# The redox limit in the vapour etching of a copper oxide, read backwards from four measurements

## The data

**Student:** The exercise has a copper oxide film, nominally Cu₂O, on an inert support. It is exposed to the vapour of hexafluoroacetylacetone, Hhfac, until its mass stops changing. These are the readings, made up for the exercise and rounded as data are.

| Reading | Before | After | Standard deviation of each reading |
|---|---|---|---|
| Film mass per area, in ng/cm² | $m_0$ = 6215 | $m_1$ = 2409 | $\sigma_m$ = 5 |
| Copper fluorescence signal, in arbitrary units | $S_0$ = 1248 | $S_1$ = 551 | $\sigma_S$ = 1 |

I am to find how much copper the film held, its mean oxidation state, and the oxidation state in which it left. I expected the reaction

$$\mathrm{Cu_2O+2\,Hhfac\rightarrow Cu+Cu(hfac)_2+H_2O},\tag{1}$$

which removes half of the copper. But the signal has dropped by a fraction 0.558, which is more than half. Either the data or the reaction must be wrong.

**Lecturer:** Or the film is not what its label says. Leave both oxidation states open and let the data fix them. The model has four premises.

1. The film holds $N$ copper atoms per area, with mean oxidation state $q>0$. Oxygen counts as $-2$, the acidic hydrogen as $+1$ and the ligand hfac as $-1$, so the film has the mean composition $\mathrm{CuO}_{q/2}$.
2. Copper leaves in a single state $z>q$, as $\mathrm{Cu(hfac)}_z$, and oxygen leaves as water. No ligand or water stays on the film. The support contains no copper and does not react.
3. No other oxidant or reductant takes part: no element besides copper changes its oxidation state, and no charge is exchanged with the support.
4. No copper atom in the solid has a negative oxidation state.

For the measurement, take the signal to be proportional to the number of copper atoms, whatever their chemical state, with the same factor before and after. The four reading errors are independent and have zero mean. The atomic masses, $M$ = 63.546 amu for copper and $M_\mathrm{O}$ = 15.999 amu for oxygen, are given and carry no error.

## The limit

**Student:** Why should there be any limit? The vapour is supplied without end, so I can offer every copper atom as many ligands as it needs.

**Lecturer:** Since $z>q$, the copper must on average give up electrons to reach the state $z$, and under premise 3 the one acceptor available is other copper. The sum of the copper oxidation numbers is therefore conserved. Let a fraction $f$ of the atoms leave, and let those that stay have the mean state $q_r$. Per initial copper atom,

$$q=fz+(1-f)\,q_r.\tag{2}$$

Premise 4 gives $q_r\ge0$, so the last term cannot be negative, and

$$f\le\frac qz,\qquad 1-f\ge1-\frac qz.\tag{3}$$

Neither the supply of ligand nor any rate constant appears in (2), so neither can change the bound.

**Student:** Suppose the solid rearranges and keeps some copper in a high state. Could that free more of the rest?

**Lecturer:** It does the opposite. Equation (2) can be written $z-q=(1-f)(z-q_r)$, which shows that $f<1$ and $q_r<z$. Solving for $f$,

$$f=\frac{q-q_r}{z-q_r},\qquad \frac{\partial f}{\partial q_r}=-\frac{z-q}{(z-q_r)^2}<0.$$

Any oxidation state kept in the solid lowers the volatile fraction. The maximum $q/z$ is reached at $q_r=0$.

**Student:** Then at most $q/z$ is volatilised, and at least $1-q/z$ comes back as metal.

**Lecturer:** The first half is right. The second claims too much: at least $1-q/z$ *stays in the solid*, but it need not be metal. Let a fraction $\xi$ of a Cu₂O film react by (1). Then $\xi/2$ of the copper has left, $\xi/2$ is metal and $1-\xi$ is still oxide. For $\xi<1$ the metal falls short of one half.

The remainder is all metal when $q_r=0$, because a mean of non-negative numbers vanishes just when each of them does. For that case, balancing Cu, O, H and hfac gives

$$\mathrm{CuO}_{q/2}+q\,\mathrm{Hhfac}\rightarrow\frac qz\,\mathrm{Cu(hfac)}_z+\Big(1-\frac qz\Big)\mathrm{Cu}+\frac q2\,\mathrm{H_2O}.\tag{4}$$

So $1-q/z$ is the metal yield of the oxide that is consumed. Your reaction (1) is twice (4) with $q=1$ and $z=2$.

## Inverting the model

**Student:** A mass that has stopped changing does not prove that the oxide is used up. The metal could have sealed some of it in.

**Lecturer:** It could, so complete conversion is a separate assumption. Call $q_r=0$ premise 5; we shall drop it later and see what changes. With the abbreviation

$$\kappa=\frac{M_\mathrm{O}}{2M},$$

which equals 0.1259, the two masses per area are

$$m_0=NM(1+\kappa q),\qquad m_1=NM(1-f).$$

Now form the ratios of the readings after and before:

$$\rho=\frac{S_1}{S_0}=1-f,\qquad r=\frac{m_1}{m_0}=\frac{1-f}{1+\kappa q}.\tag{5}$$

A constant calibration factor of either instrument cancels in these ratios. Together with $f=q/z$, they are the forward model. Invert it, and mark the estimates with hats.

**Student:** The first ratio gives $f$. Dividing the first by the second removes $f$ and leaves $1+\kappa q$. Then $z$ follows from $f=q/z$, and $N$ from the final mass:

$$\hat f=1-\rho,\qquad \hat q=\frac1\kappa\Big(\frac\rho r-1\Big),\qquad \hat z=\frac{\hat q}{\hat f},\qquad \hat N=\frac{m_1}{M\rho}.\tag{6}$$

The data give $\rho$ = 0.4415 and $r$ = 0.3876. Hence $\hat f$ = 0.5585, $\hat q$ = 1.105, $\hat z$ = 1.978 and $\hat N$ = 5.171 × 10¹⁶ cm⁻².

But this is circular. We assumed $f=q/z$ to get $\hat z$, so of course the film sits at the limit.

**Lecturer:** Look at where each premise entered. The estimate $\hat f$ counts copper atoms. The estimate $\hat q$ comes from $\rho/r$, the mass per copper atom before divided by the mass per copper atom after, so it weighs the oxygen that has gone. Neither uses the electron balance.

The balance enters in $\hat z$. The data could have made $\hat z$ any real number, while the formula $\mathrm{Cu(hfac)}_z$ requires a whole number. That is a test the model can fail, and to apply it we need the error of $\hat z$.

## How the errors carry through

**Student:** Every reading is good to better than one percent. I would expect the same of $\hat q$ and $\hat z$.

**Lecturer:** Work it out, to first order in the reading errors. Define the relative errors of the two ratios,

$$x=\frac{\delta\rho}{\rho}=\frac{\delta S_1}{S_1}-\frac{\delta S_0}{S_0},\qquad y=\frac{\delta r}{r}=\frac{\delta m_1}{m_1}-\frac{\delta m_0}{m_0}.$$

They share no reading, so they are independent. Variances of independent terms add:

$$u_\rho^2=\langle x^2\rangle=\frac{\sigma_S^2}{S_0^2}+\frac{\sigma_S^2}{S_1^2},\qquad u_r^2=\langle y^2\rangle=\frac{\sigma_m^2}{m_0^2}+\frac{\sigma_m^2}{m_1^2}.$$

This gives $u_\rho$ = 0.198 % and $u_r$ = 0.223 %. Now differentiate (6). The quotient $\rho/r$ has the relative error $x-y$ and the value $1+\kappa\hat q$, so

$$\delta\hat f=-\rho x,\qquad \delta\hat q=A\,(x-y),\qquad A=\frac1\kappa+\hat q.\tag{7}$$

The factor $A$ is 9.05. It is this large because oxygen makes up a small share of the film's mass, 12.2 %, and we obtain that share as the difference $1-r/\rho$.

**Student:** For $\hat z$ I use $\delta\hat z=(\delta\hat q-\hat z\,\delta\hat f)/\hat f$. The error $x$ occurs in both terms, so I have to collect it before squaring:

$$\delta\hat z=\frac{(A+\hat z\rho)\,x-A\,y}{\hat f}.\tag{8}$$

The standard deviations are then

$$\sigma_f=\rho u_\rho,\qquad \sigma_q=A\sqrt{u_\rho^2+u_r^2},\qquad \sigma_z=\frac{\sqrt{(A+\hat z\rho)^2u_\rho^2+A^2u_r^2}}{\hat f}.\tag{9}$$

For $\hat N$ the relative error is $\delta m_1/m_1-x$, with variance $\sigma_m^2/m_1^2+u_\rho^2$.

| Quantity | Estimate | Standard deviation | Relative standard deviation |
|---|---|---|---|
| $f$ | 0.5585 | 0.0009 | 0.16 % |
| $q$ | 1.105 | 0.027 | 2.4 % |
| $z$ | 1.978 | 0.050 | 2.5 % |
| $N$, in cm⁻² | 5.171 × 10¹⁶ | 1.5 × 10¹⁴ | 0.29 % |

So I was wrong about one percent. But the table looks inconsistent. If I combine the relative errors of $\hat q$ and $\hat z$ in quadrature, their quotient has a standard deviation of 0.020. That quotient is $\hat f$, for which the table lists 8.8 × 10⁻⁴.

**Lecturer:** Adding in quadrature requires uncorrelated errors. Multiply (7) by (8) and average:

$$\mathrm{Cov}(\hat q,\hat z)=\frac{A\,\big[(A+\hat z\rho)\,u_\rho^2+A\,u_r^2\big]}{\hat f}.$$

The correlation coefficient, $\mathrm{Cov}(\hat q,\hat z)/(\sigma_q\sigma_z)$, is 0.9989. An error in the weighed oxygen raises or lowers both estimates together. With the cross term included,

$$\frac{\sigma_f^2}{\hat f^2}=\frac{\sigma_q^2}{\hat q^2}+\frac{\sigma_z^2}{\hat z^2}-\frac{2\,\mathrm{Cov}(\hat q,\hat z)}{\hat q\hat z},$$

and you recover the value in the table. The data fix the ratio $q/z$ much more tightly than either state.

**Student:** And if the sensitivity of the fluorescence detector changed between the two readings?

**Lecturer:** That would not cancel. It acts as a contribution to $x$, so by (7) a change of one percent shifts $\hat q$ by 0.090, which is more than three times $\sigma_q$. The error bars rest on the premise of equal sensitivity.

Now apply the test. The estimate $\hat z$ lies 0.44 standard deviations from 2, but 19 from 1 and 20 from 3. The data select $z=2$, that is, Cu(hfac)₂. The estimate $\hat q$ lies 3.9 standard deviations above 1, so the film was more oxidised than Cu₂O. Its limit is $\hat q/2$ = 0.552 ± 0.013, and the measured fraction 0.558 agrees with that within one standard deviation. Your bound of one half belonged to a different film.

The fraction $f$ of the copper removed is plotted against the initial state $q$, as given by the fluorescence, $f=1-\rho$, by the masses, $f=1-r(1+\kappa q)$, and by the limit for $z=2$, with $\rho$ and $r$ held at their measured values. The two measured lines cross at $\hat q$ = 1.105, at so shallow an angle that a small reading error moves the crossing far. The limit rises steeply from one half at Cu₂O, on the left edge, and meets both lines near $q$ = 1.12, within one standard deviation of $\hat q$.

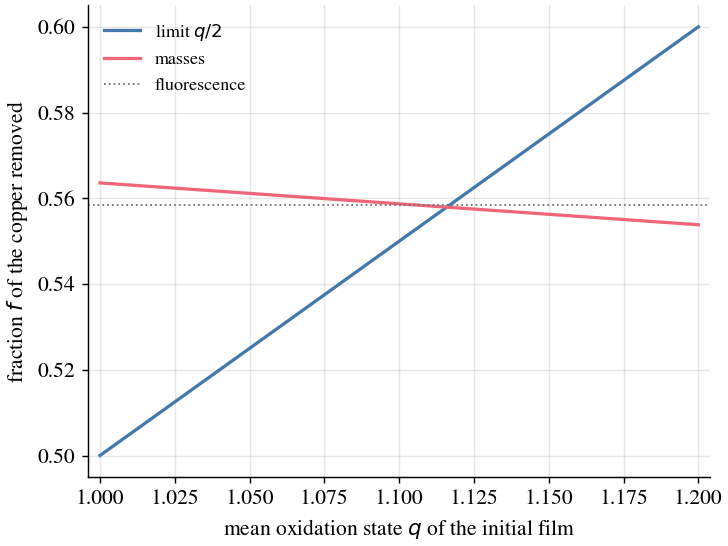

## Using the whole number

**Student:** If $z$ is 2, I have two ratios and a single unknown in them. Which ratio do I use?

**Lecturer:** Both. With $f=q/2$, each equation in (5) can be solved for $q$ separately:

$$q_\rho=2(1-\rho),\qquad q_m=\frac{2(1-r)}{1+2\kappa r}.\tag{10}$$

Their derivatives with respect to $\rho$ and $r$ are $-2$ and $-2(1+2\kappa)/(1+2\kappa r)^2$, so their standard deviations are

$$s_\rho=2\rho u_\rho,\qquad s_m=\frac{2(1+2\kappa)\,r\,u_r}{(1+2\kappa r)^2}.$$

The fluorescence gives $q_\rho$ = 1.1170 ± 0.0018, and the masses give $q_m$ = 1.1159 ± 0.0018. The two are independent, and they differ by 0.44 times the standard deviation $\sqrt{s_\rho^2+s_m^2}$ of their difference.

To combine them, minimise $(q-q_\rho)^2/s_\rho^2+(q-q_m)^2/s_m^2$. Setting the derivative to zero gives a weighted mean, whose variance follows by adding the variances of its two terms:

$$\bar q=\frac{q_\rho/s_\rho^2+q_m/s_m^2}{1/s_\rho^2+1/s_m^2},\qquad \frac1{\bar s^{\,2}}=\frac1{s_\rho^2}+\frac1{s_m^2}.\tag{11}$$

The result is $\bar q$ = 1.1164 ± 0.0013.

**Student:** That error is smaller than $\sigma_q$ by a factor of 22, and we measured nothing new.

**Lecturer:** We added information, namely the value of $z$. Before, $q$ had to be found from the oxygen's share of the mass, and $x$ entered with the factor $A$. Now we average two independent estimates, and $\bar s$ is smaller than the error of either. In one of them, $q_\rho$, the state is read from the copper that left, and $x$ enters with a factor of size $2\rho$, which is 0.883.

**Student:** Then I can state how much CuO the film contained.

**Lecturer:** With one more premise: the film initially contained no phases other than Cu, Cu₂O and CuO. Let $c_0$, $c_1$ and $c_2$ be the fractions of its copper in these three phases, where it has the states 0, 1 and 2. From $c_0+c_1+c_2=1$ and $c_1+2c_2=q$,

$$c_2-c_0=q-1.$$

The forward model contains the mean state and nothing else about the mixture, so these data cannot separate $c_2$ from $c_0$. If the film began without metal, 11.6 % of its copper was in CuO, with a standard deviation of 0.13 percentage points. If it contained metal, the share in CuO was larger.

For a film made of Cu₂O and CuO only, the residue also measures the Cu₂O. By (4), CuO leaving as Cu(hfac)₂ is the boundary case $q=z$ and yields no metal, while each formula unit of Cu₂O yields one metal atom. The film thus held $m_1/M$ formula units per area. The cubic cuprite cell holds two formula units, and its compiled lattice constant at 300 K is $a$ = 4.27014 Å (Rimmer 2014). As a dense layer, that Cu₂O would have the thickness

$$d=\frac{m_1a^3}{2M}.\tag{12}$$

Taking $a$ as free of error, the relative error of $d$ is that of $m_1$, and $d$ = 8.888 ± 0.018 nm.

## Dropping two premises

**Student:** I still have a rival explanation. The film was pure Cu₂O, and some oxygen leaked in and oxidised part of the metal. Or the acid attacked the metal and released hydrogen. Either would push $f$ above one half. And you still owe me the sealed-in oxide.

**Lecturer:** Both of your routes break premise 3, since oxygen goes from 0 to $-2$ in one and hydrogen from $+1$ to 0 in the other. Drop premises 3 and 5 together. Let other species take up $e$ electrons per initial copper atom, with $e>0$ for an oxidant and $e<0$ for a reductant. Let the residue have the composition $\mathrm{CuO}_{q_r/2}$. The balance and the mass ratio become

$$q+e=fz+(1-f)\,q_r,\qquad r=\frac{(1-f)(1+\kappa q_r)}{1+\kappa q},\tag{13}$$

while $\rho=1-f$ still holds. The bound is now $f\le(q+e)/z$. Put error-free data from such a film into the estimators (6), and see what they return.

**Student:** The quotient $\rho/r$ is now $(1+\kappa q)/(1+\kappa q_r)$. The balance can be rearranged to $q-q_r=f(z-q_r)-e$. So the apparent values are

$$q_\mathrm{app}=\frac{q-q_r}{1+\kappa q_r},\qquad z_\mathrm{app}=\frac{z-q_r-e/f}{1+\kappa q_r}.\tag{14}$$

If $q_r=0$, the first returns the true $q$ whatever $e$ is. An oxidant shows up in the second, as an apparent state below $z$.

**Lecturer:** Leftover oxide also lowers $z_\mathrm{app}$. For $e\ge0$ the two faults act in the same direction, so one cannot hide the other, and a single measurement bounds both.

Take the product to be Cu(hfac)₂ and exclude reductants. As a convention, accept values of $z_\mathrm{app}$ down to two standard deviations below the estimate, $z_-=\hat z-2\sigma_z$, which is 1.877. Hold $f$ at $\hat f$. The condition $z_\mathrm{app}\ge z_-$ becomes

$$(1+\kappa z_-)\,q_r+\frac ef\le2-z_-.\tag{15}$$

With $e\ge0$ and $q_r\ge0$, this is a triangle in the plane of $e$ and $q_r$. Its corners are the origin, the point $e=f(2-z_-)$ = 0.069 on one axis, and the point $q_r=(2-z_-)/(1+\kappa z_-)$ = 0.100 on the other.

Your rival explanation has $q=1$. By (13) it needs $e=2f-1+(1-f)q_r$, which is at least 0.117. That lies outside the triangle.

**Student:** So a leak cannot account for the whole excess. But a smaller leak is allowed, and then your four decimals for $\bar q$ mean little.

**Lecturer:** They hold under premises 3 and 5, and the data check those premises no better than (15) says. Without them,

$$q=2f-e+(1-f)\,q_r.$$

This is linear in $e$ and $q_r$, so its extremes over the triangle lie at the corners. They are 1.048 and 1.161. The whole interval lies above 1, but it is 90 times as wide as $\bar s$. Report both results, each with its premises.

Even the interval needs $z=2$ and $e\ge0$. By (14), a reductant can offset leftover oxide, and a larger $z$ can be offset by a larger $e$. Two ratios cannot determine the four unknowns $q$, $z$, $e$ and $q_r$.

**Student:** Then to remove all the copper I have to break premise 3 on purpose. Setting $f=1$ in (13) gives $e=z-q$.

**Lecturer:** Yes. For the film that obeys all five premises, that is $N(z-q)=zN(1-f)=z\,m_1/M$ electrons per area, or two for each atom of the metal residue. If O₂ supplies the oxidation, each molecule accepts four electrons:

$$\mathrm{2\,Cu+O_2+4\,Hhfac\rightarrow2\,Cu(hfac)_2+2\,H_2O}.$$

Clearing the residue therefore consumes $m_1/(2M)$ = 1.14 × 10¹⁶ molecules of O₂ per cm². With Hhfac alone and premise 3 in force, 44.2 % of the film's copper stays on the support however long the exposure lasts.